# Marangoni stress in a water wedge that absorbs alcohol

A water film ends on a wafer in a thin wedge, and alcohol vapour enters the wedge through its liquid surface. The problems below derive the surface stress

$$\tau=\frac{\beta J}{D\theta},$$

which has the same value at every point of the wedge and pulls the surface toward the bulk liquid.

**Conventions.** The coordinate $x$ runs along the solid from the contact line, $x=0$, into the liquid. The wedge has local depth $h=\theta x$ with slope $\theta$, and it meets the bulk at $x=L$. The height $z$ is measured from the solid. All flows are taken per unit width along the contact line. The uptake $J>0$ is the amount of alcohol that enters per unit time and per unit area of liquid surface. The concentration $c$ is an amount per volume, $D$ is the diffusion coefficient, $\mu$ the viscosity, $\gamma$ the surface tension, and $\beta=-d\gamma/dc>0$.

**Premises.** $J$, $D$, $\mu$, $\beta$, $\theta$ and the temperature are uniform. The solid takes up no alcohol, and the liquid does not slip on it. The contact line is at rest, no net liquid flow passes through any section of the wedge, and the volume of the absorbed alcohol is left out of the liquid balance. The bulk holds the concentration at $x=L$ at the value $c_L$.

## Problem 1: The concentration gradient

Take a steady state, a concentration uniform across the depth, and lateral transport by diffusion. Find $dc/dx$ for small $\theta$.

### Solution

To first order in $\theta$, the liquid surface between $x$ and $x+dx$ has the area $dx$ per unit width. The diffusive flow toward the bulk is $-D h\,dc/dx$, and it must grow by the amount taken up:

$$\frac{d}{dx}\left(-D\theta x\,\frac{dc}{dx}\right)=J .$$

One integration gives

$$-D\theta x\,\frac{dc}{dx}=Jx+K .$$

The left side is the flow through the section at $x$. At the contact line no alcohol enters through the section, so $K=0$. Division by $D\theta x$ leaves

$$\frac{dc}{dx}=-\frac{J}{D\theta},\qquad c(x)=c_L+\frac{J}{D\theta}\,(L-x).$$

The collected alcohol, $Jx$, and the cross-section that carries it, $\theta x$, grow in the same proportion. The gradient is therefore constant, and the liquid is richest in alcohol at the contact line.

## Problem 2: Variation across the depth and finite slope

Drop the assumptions of a concentration uniform across the depth and of a small slope. Solve the steady diffusion problem in the two-dimensional wedge, with the end section at $x=L$ held at $c_L$, and find the concentration gradient along the liquid surface.

### Solution

The field must satisfy $\partial^2c/\partial x^2+\partial^2c/\partial z^2=0$, with $\partial c/\partial z=0$ on the solid. Try

$$c=c_L+A(L-x).$$

It satisfies both conditions and equals $c_L$ on the end section. The unit normal that points out of the liquid surface is $\mathbf n=(-\theta,1)/\sqrt{1+\theta^2}$. The uptake condition is

$$J=D\,\mathbf n\cdot\nabla c=\frac{D\theta A}{\sqrt{1+\theta^2}},\qquad\text{so}\qquad A=\frac{J\sqrt{1+\theta^2}}{D\theta}.$$

The bounded solution of this boundary-value problem is unique, so this is the concentration field. Diffusion in the wedge thus makes $c$ uniform across the depth without any added mixing.

Let $s$ be the distance along the liquid surface from the contact line. Since $dx/ds=1/\sqrt{1+\theta^2}$,

$$\frac{dc}{ds}=-\frac{A}{\sqrt{1+\theta^2}}=-\frac{J}{D\theta}.$$

The square roots cancel. For pure diffusion, the gradient along the surface keeps the form of Problem 1 at any finite slope $\theta=\tan\alpha$, where $\alpha$ is the wedge angle.

## Problem 3: The surface stress

Find the size and direction of the tangential stress that the surface-tension gradient exerts on the liquid.

### Solution

A surface element of length $ds$ is pulled toward the bulk with the force $\gamma(s+ds)$ and toward the contact line with $\gamma(s)$, both per unit width. The net force per area on the liquid is $d\gamma/ds$, counted positive toward the bulk. The chain rule gives

$$\tau=\frac{d\gamma}{ds}=-\beta\,\frac{dc}{ds}=\frac{\beta J}{D\theta}.$$

Both minus signs matter. Alcohol lowers the tension, and its concentration falls toward the bulk, so the tension rises toward the bulk. The stress is positive and independent of position. Halving the slope at fixed $J$ doubles it.

## Problem 4: The flow driven by the stress

Find the velocity $u(z)$ along $x$ for small $\theta$, with the stress $\tau$ at the surface and no net liquid flow through a section.

### Solution

In a thin wedge the pressure $p$ is uniform across the depth, and $\mu\,\partial^2u/\partial z^2=dp/dx$. With $u=0$ at $z=0$ and $\mu\,\partial u/\partial z=\tau$ at $z=h$,

$$u=\frac{1}{\mu}\frac{dp}{dx}\left(\frac{z^2}{2}-hz\right)+\frac{\tau z}{\mu}.$$

The integral over the depth is $-h^3(dp/dx)/(3\mu)+\tau h^2/(2\mu)$. It vanishes for $dp/dx=3\tau/(2h)$. With $\zeta=z/h$ the velocity becomes

$$u=u_s\,(3\zeta^2-2\zeta),\qquad u_s=\frac{\tau h}{4\mu}=\frac{\beta J x}{4\mu D}.$$

Liquid above $\zeta=2/3$ moves toward the bulk, and liquid below it returns toward the contact line. The slope cancels from the surface velocity $u_s$: a flatter wedge has a larger stress but a smaller depth.

## Problem 5: When diffusion dominates advection

The circulation carries alcohol too. Find its effect on the surface gradient for small $\theta$, in terms of

$$P=\frac{u_s h}{D}=\frac{\tau h^2}{4\mu D}.$$

Keep the lowest order in $\theta$ at first and at second order in $P$. Consider sections many depths away from the end $x=L$, where the condition $c=c_L$ on the end section no longer affects the variation of $c$ across the depth.

### Solution

Write $G=-J/(D\theta)$ for the diffusive gradient and

$$c=c_L-G(L-x)+g(x)+\varphi(x,z),$$

where $\varphi$ has zero mean over the depth. The flow acting on the gradient $G$ creates the depth variation

$$D\,\frac{\partial^2\varphi}{\partial z^2}=uG .$$

Integration with no flux at the solid gives $\partial\varphi/\partial z=GP(\zeta^3-\zeta^2)$, which also vanishes at the surface. A second integration with zero mean gives

$$\varphi=GPh\left(\frac{\zeta^4}{4}-\frac{\zeta^3}{3}+\frac{1}{30}\right),\qquad \varphi_s=\varphi(\zeta=1)=-\frac{GPh}{20}.$$

Since $G<0$, the surface is richer than the depth mean: it carries liquid from the alcohol-rich corner.

The alcohol flow through a section must still equal $Jx=-DhG$. Two extra contributions enter. The advective one is

$$\int_0^h u\varphi\,dz=-DhG\,\frac{P^2}{105}.$$

The diffusive one follows from the zero mean of $\varphi$ and the sloping upper limit:

$$-D\int_0^h\frac{\partial\varphi}{\partial x}\,dz=D\theta\varphi_s=-DhG\,\frac{\theta P}{20}.$$

The flow due to $g$, which is $-Dh\,dg/dx$, must cancel both, so

$$\frac{dg}{dx}=-G\left(\frac{\theta P}{20}+\frac{P^2}{105}\right).$$

Because $Ph$ grows as $x^3$, the surface value contributes $d\varphi_s/dx=-3\theta PG/20$. The sum is

$$\left.\frac{dc}{dx}\right|_{\text{surface}}=-\frac{J}{D\theta}\left(1-\frac{\theta P}{5}-\frac{P^2}{105}\right).$$

At these sections the constant stress therefore requires

$$\varepsilon=\frac{\theta P}{5}+\frac{P^2}{105}\ll1 .$$

Since $P$ grows as $x^2$, the value of $\varepsilon$ calculated with $x=L$ is an upper bound for all of them.

## Problem 6: The approach to the steady state

The vapour is switched on at $t=0$ over a wedge of uniform concentration $c_L$. Find the longest relaxation time for small $\theta$, with transport by diffusion.

### Solution

Let $\delta(x,t)$ be the difference between the concentration and its steady profile. The uptake cancels from its balance:

$$\theta x\,\frac{\partial\delta}{\partial t}=\frac{\partial}{\partial x}\left(D\theta x\,\frac{\partial\delta}{\partial x}\right),\qquad \delta(L,t)=0 .$$

The slope cancels, and the equation is that of radial diffusion in a cylinder. Its solutions that are bounded at $x=0$ are

$$J_0\!\left(\frac{q_nx}{L}\right)\exp\!\left(-\frac{q_n^2Dt}{L^2}\right),$$

where $J_0$ is the Bessel function of order zero and $q_n$ are its positive zeros. The smallest, $q_1=$ 2.405, sets the longest relaxation time

$$t_1=\frac{L^2}{q_1^2D}.$$

After a time $t$, the amplitude of every mode has fallen to at most the fraction $e^{-t/t_1}$ of its starting value.

## Problem 7: Ethanol vapour over water on silicon nitride

A water film on a silicon nitride layer ends in a wedge of slope 0.1 and length 10 µm. Ethanol vapour has been present for 0.1 s. Calculate the stress, the flow and the correction for advection.

The model uses these assumed parameters:

| Quantity | Assumed value |
|---|---|
| Ethanol uptake $J$ | 10⁻⁶ mol/(m² s) |
| Diffusion coefficient $D$ | 10⁻⁹ m²/s |
| Tension coefficient $\beta$ | 2 × 10⁻⁵ N m²/mol |
| Viscosity $\mu$ | 0.001 Pa s |

The nitride enters as the impermeable, no-slip solid of the premises. The results belong to this model system.

### Solution

**Steady state.** Problem 6 gives $t_1=$ 17.3 ms. After the stated exposure, every mode amplitude is at most 0.0031 of its starting value, so the steady formulas are used.

**Concentration.** The contact line is richer in ethanol than the bulk by

$$\Delta c=\frac{JL}{D\theta},$$

which is 0.100 mol/m³.

**Stress.** The formula $\tau=\beta J/(D\theta)$ gives 0.200 Pa, directed from the contact line toward the bulk. To first order in $\theta$, the tension rises over the wedge by $\tau L=\beta\,\Delta c$, which is 2 µN/m.

The plot below shows the steady diffusive rise of the tension from the contact line to the bulk, to first order in $\theta$, for the slopes 0.05, 0.1 and 0.2, with $J$, $D$, $\beta$ and $L$ held at the values above. Each line is straight because the stress, which is its gradient, is the same at every point of the wedge. The flatter the wedge, the steeper the line: halving the slope doubles the stress.

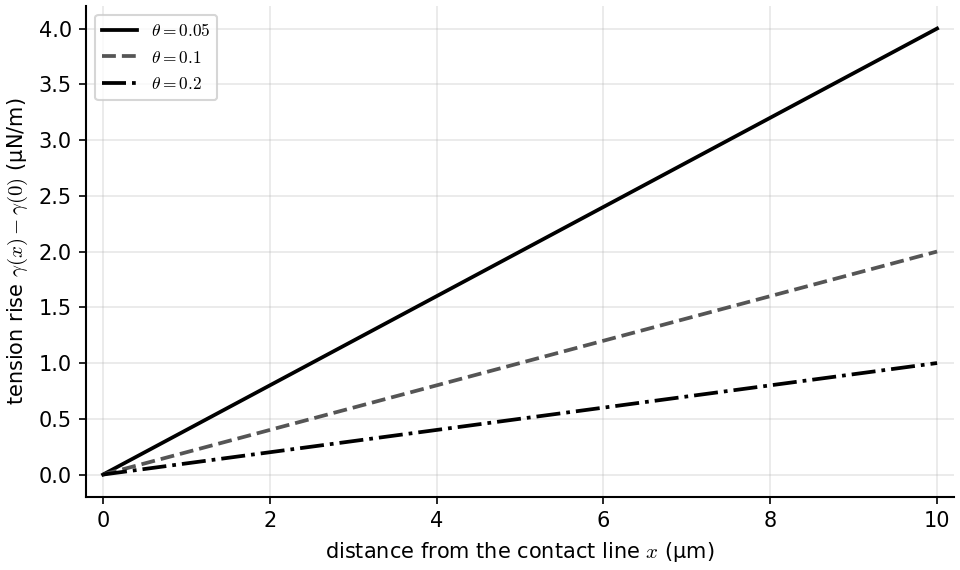

**Flow.** At the bulk end the depth is 1 µm, and the surface moves toward the bulk at $u_s=$ 50 µm/s. Nearer the contact line, the surface velocity falls in proportion to $x$.

**Advection.** With $x=L$, $P=$ 0.0500 and the formula of Problem 5 gives $\varepsilon=$ 0.10 %. This is below 1 %, and it is an upper bound for the advective correction at the sections considered in Problem 5. Diffusion dominates there, and the steady diffusive estimate of the stress is

$$\tau=\frac{\beta J}{D\theta}.$$